How does the depth scatter of an atomic layer etch respond to changes when the chamber remembers earlier cycles?

I am modelling directional atomic layer etching of SiO₂. Each cycle lays down a fluorocarbon film and then removes it, together with some oxide, by ion bombardment. In my model the walls store part of the fluorocarbon and release it later, so a cycle that etches too deeply tends to be followed by another one. I assume a mean etch per cycle μ = 0.3 nm, a standard deviation s = 0.015 nm, and a correlation r^k between cycles k apart, with r = 0.8. A run has N = 100 cycles.

Adding variances gives a scatter s√N = 0.150 nm on a depth of 30 nm, but that treats the cycles as independent. What is the right value? And which way, and by how much, does it move if I

1. run twice as many cycles,
2. raise r to an assumed 0.9 with the scatter of a single cycle unchanged,
3. raise r to 0.9 with the random disturbances of the chamber unchanged,
4. reach the same depth with twice as many cycles of half the size,
5. clean the chamber before every block of 10 cycles,
6. reverse the sign of r?

I would like to see an argument for each answer before the calculation.

Answer

In your model the scatter is 0.440 nm, which is 2.93 times the value for independent cycles. Its response to all six changes follows from one variance formula, so I derive that first.

Premises

Cycle n removes a thickness μ + δₙ, and the depth D is the sum of these thicknesses. Averages ⟨…⟩ are taken over repeated runs at one point of the wafer, and σ is the run-to-run standard deviation of D. The fluctuations have zero mean and are stationary, with variance V = s² and covariance

⟨δₙ δₙ₊ₖ⟩ = V r^k,  k ≥ 0,  |r| < 1.

For changes 3 and 5 we also need a mechanism behind this covariance. Let each cycle inherit the fraction r of the previous deviation and receive a fresh kick εₙ:

δₙ = r δₙ₋₁ + εₙ.  (1)

The kicks have zero mean and variance Q, and are independent of each other and of the starting state δ₀. Stationarity requires V = r²V + Q, so

V = Q/(1 − r²),  (2)

and δ₀ must have zero mean and this same variance. Applying (1) k times gives δₙ₊ₖ = r^k δₙ plus later kicks, which reproduces the covariance above. All numbers below belong to this model with your assumed parameters.

The variance of the depth

The mean depth is Nμ. The variance of a sum is the sum of the covariances of all ordered pairs of its terms. There are N pairs of a cycle with itself and 2(N − k) pairs at lag k, so σ² = V F with

F(N, r) = N + 2S,  S = Σ (N − k) r^k,  (3)

where k runs from 1 to N − 1. Subtracting rS from S leaves a geometric series:

(1 − r)S = Nr − (r + r² + … + r^N) = Nr − r(1 − r^N)/(1 − r).

Inserting this in (3) gives

σ² = V F = V {N(1 + r)/(1 − r) − 2r(1 − r^N)/(1 − r)²}.  (4)

At r = 0 this reduces to NV. To read it, write

F = gN − b(1 − r^N),  g = (1 + r)/(1 − r),  b = 2r/(1 − r)².

The factor g equals 1 + 2r + 2r² + …, the summed correlation of one cycle with itself and with all its neighbours in an endless sequence. The term b(1 − r^N) takes out the neighbours that would lie before the start or after the end of the run. Calling its share of gN the end fraction w, we have

σ² = V g N (1 − w),  w = 2r(1 − r^N)/[N(1 − r²)].  (5)

For your run g = 9, b = 40, w = 4.44 % and F = 860. The baseline scatter is therefore σ₀ = 0.440 nm, or 1.47 % of the depth.

I mark changed quantities with a prime and state each response as the ratio ρ = σ′/σ₀. Leaving out the end fractions gives an estimate that can be reasoned through by hand:

ρ ≈ √[V′g′N′/(VgN)].  (6)

By (5), the full ratio is this estimate times √[(1 − w′)/(1 − w)]. It lies below the estimate when the change raises the end fraction, and above it when the change lowers the end fraction.

1. Twice as many cycles

Reasoning. Split the long run into two halves, each with variance σ₀². If they were independent, σ would grow by √2 = 1.414. They are positively correlated, because the second half starts with the walls as the first half left them, so the factor must exceed √2. The excess should be small: the correlation decays away from the join, so the covariance of the halves stays bounded while their variances grow with N.

Calculation. The i-th cycle before the join and the j-th cycle after it are i + j − 1 apart. Summing V r^(i + j − 1) over both halves gives the covariance V r(1 − r^N)²/(1 − r)². It enters the variance twice, so

F(2N, r) = 2F(N, r) + b(1 − r^N)² = 1760.

Hence ρ = 1.431 and σ′ = 0.629 nm. The mean depth has doubled, so the relative scatter falls from 1.47 % to 1.05 %.

2. Longer memory at fixed V

Reasoning. For positive r every term of S in (3) grows with r, so σ must rise although a single cycle scatters as much as before. Deviations keep their sign for longer and cancel less. The factor g goes from 9 to 19, and (6) predicts ρ ≈ √(g′/g) = 1.45. A longer memory also reaches further past the ends of the run, which raises w, so the full ratio should be lower than this.

Calculation. At r′ = 0.9 the end fraction is 9.47 %, and (4) gives F′ = 1720. Then ρ = √(F′/F) = 1.41 and σ′ = 0.622 nm.

3. Longer memory at fixed Q

Reasoning. Follow a single kick ε through (1). It adds ε to its own cycle, rε to the next, r²ε to the one after, and so on, for a total depth error of ε/(1 − r) in an endless run. With N independent kicks we expect

σ ≈ √(NQ)/(1 − r).

This agrees with (6), since Vg = Q/(1 − r)² by (2). The gain 1/(1 − r) goes from 5 to 10, so the scatter should about double. The response exceeds that of change 2 because the walls now also accumulate a larger deviation in each single cycle.

Calculation. By (2), V′/V = (1 − r²)/(1 − r′²) = 1.89, so s rises to 0.0206 nm. The factor F′ is that of change 2, and

ρ = √[V′F′/(VF)] = 1.95,

which gives σ′ = 0.856 nm. The same step in r thus raises σ by 41 % at fixed V and by 95 % at fixed Q. A prediction for a change of r has to state which of the two is held.

4. Twice as many cycles of half the size

Take μ′ = μ/2, s′ = s/2 and N′ = 2N, so that the mean depth and the relative scatter of one cycle are unchanged. The outcome depends on whether the memory fades per cycle or per unit time.

(a) The memory fades per cycle, so r′ = r.

Reasoning. V falls to a quarter while N doubles, so (6) predicts ρ ≈ 1/√2 = 0.707. The run contains twice as many memory spans, and more of the fluctuation averages out.

Calculation. This is change 1 with every deviation halved, so ρ = 0.715 and σ′ = 0.315 nm.

(b) The memory fades in time. Assume r = exp(−t/τ), with cycle time t and a fixed wall time constant τ, and let the smaller cycle take t/2. Then r′ = √r = 0.894.

Reasoning. The etch rate has the same variance and the same correlation time as before, and the run lasts equally long. A cycle is already short compared with the memory time, t/τ = −ln r = 0.22, so sampling the same fluctuating rate twice as often should give almost no gain. In (6) the growth of g makes up for nearly all of the reduction found in (a):

ρ² ≈ g′/(2g) = 1 − (1 − r′)²/[2(1 + r′²)].

This predicts a slight decrease, ρ ≈ 0.9985.

Calculation. Equation (4) gives F(2N, √r) = 3428. With V′ = V/4 we get ρ = 0.9983 and σ′ = 0.439 nm. Subdividing the etch lowers the scatter by 28 % in case (a) and by 0.17 % in case (b).

5. Cleaning before every block

Divide the run into K = 10 blocks of m = 10 cycles. Assume that a clean erases all dependence on earlier cycles and leaves r and Q unchanged. The blocks are then independent and their variances add. What remains to be specified is the state that the clean leaves behind.

(a) The clean leaves a random state δ₀ with zero mean and variance V.

Reasoning. Each cycle still has variance V, but the positive covariances between different blocks are gone, so σ must fall. Every block now has two ends of its own and loses about b from its share of gN. Thus F′ ≈ gN − Kb = 500, and ρ ≈ √(F′/F) = 0.762. The loss per block is in fact b(1 − r^m), which is less than b, so this estimate is a lower bound.

Calculation. Each block is stationary and obeys (4). With r^m = 0.107 we find F(m, r) = 54.3 and F′ = K F(m, r) = 543. Hence ρ = 0.795 and σ′ = 0.350 nm.

(b) The clean restores the mean state, δ₀ = 0, in every block.

Reasoning. A starting deviation δ₀ contributes about δ₀ r/(1 − r) to the depth of its block. Fixing δ₀ removes this independent source of scatter, so σ must fall further. Subtracting another r²/(1 − r)² = 16 per block gives F′ ≈ 340 and ρ ≈ 0.629. This is again a lower bound, because a finite block collects less than the full contribution of δ₀.

Calculation. The block is no longer stationary, but (1) splits its depth error into a part from the kicks and the independent part

δ₀(r + r² + … + r^m) = δ₀ r(1 − r^m)/(1 − r).  (7)

The part from the kicks is the same as in (a). Its variance is therefore the stationary one minus that of (7), namely V G with

G = F(m, r) − r²(1 − r^m)²/(1 − r)² = 41.5.

Then F′ = KG = 415, ρ = 0.695 and σ′ = 0.306 nm. For a clean before every cycle, m = 1, the two cases reduce to σ′² = NV in (a) and σ′² = NQ in (b).

If the clean leaves a reproducible offset δ₀ = d in place of zero, the variance stays that of (b), but by (7) the mean depth moves by K d r(1 − r^m)/(1 − r). For an assumed offset d = s the shift is 0.536 nm, which is larger than the original scatter σ₀.

6. Reversing the sign of r

Take r′ = −0.8, so that a deep cycle tends to be followed by a shallow one. Since (2) contains r², holding V and holding Q are now the same condition.

Reasoning. Neighbouring errors partly cancel, so the scatter should drop below even the value for independent cycles. Reversing r turns g into 1/g, and (6) predicts ρ ≈ 1/g = 0.111. Cycles at the ends of the run lack some of the partners that would cancel them. The end fraction is therefore negative, and the full ratio should lie above the estimate.

Calculation. For even N, (5) gives w′ = −w, so

ρ = (1/g) √[(1 + w)/(1 − w)] = 0.116.

This corresponds to F′ = 11.6 and σ′ = 0.0511 nm, against 0.150 nm for independent cycles.

The responses together

Each line gives the estimated ratio, the calculated ratio and the new scatter, starting from σ₀ = 0.440 nm.

1, twice the cycles: 1.41; 1.43; 0.629 nm
2, longer memory at fixed V: 1.45; 1.41; 0.622 nm
3, longer memory at fixed Q: 2; 1.95; 0.856 nm
4a, half-size cycles at fixed r: 0.707; 0.715; 0.315 nm
4b, half-size cycles at fixed τ: 0.998; 0.998; 0.439 nm
5a, cleaning to a random state: 0.762; 0.795; 0.350 nm
5b, cleaning to the mean state: 0.629; 0.695; 0.306 nm
6, reversed sign of r: 0.111; 0.116; 0.0511 nm

Changes 2, 5a and 6 keep the number of cycles, the mean depth and the scatter s of a single cycle at their original values, yet σ ranges from 0.0511 nm to 0.622 nm among them. N and s therefore do not determine the depth scatter: the covariances between cycles have to be specified as well.

The depth scatter σ′ is plotted against r′ for N = 100 cycles, with either V or Q held at its baseline value, and at fixed V with a clean to a random state every 10 cycles. At fixed V it passes through s√N = 0.150 nm at r′ = 0, while the curve for fixed Q crosses that for fixed V at r′ = ±0.8 and rises more steeply beyond the baseline. Cleaning moves the scatter towards the value for independent cycles, lowering it for positive r′ and raising it for negative r′.

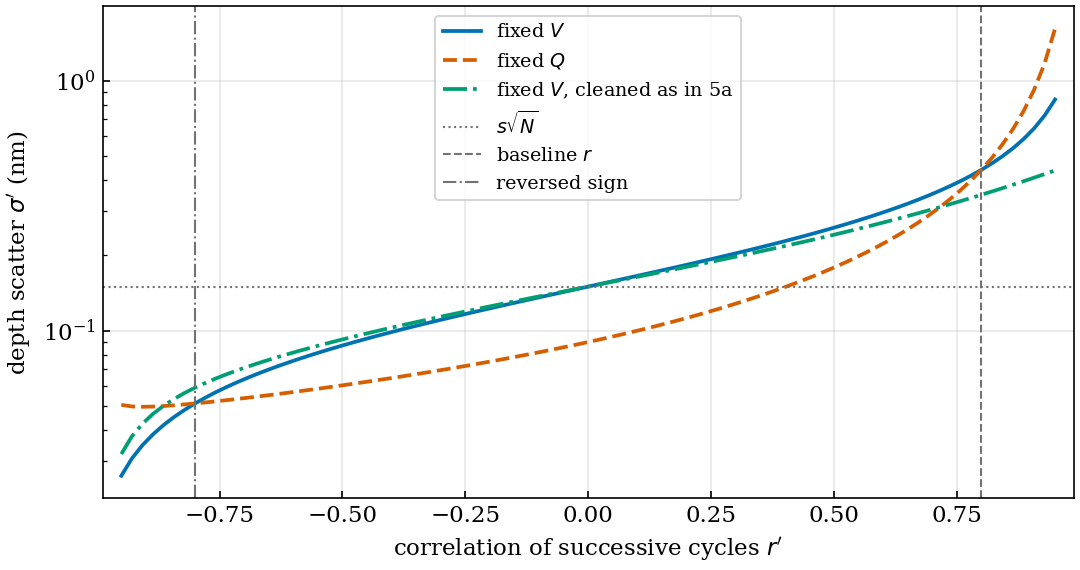

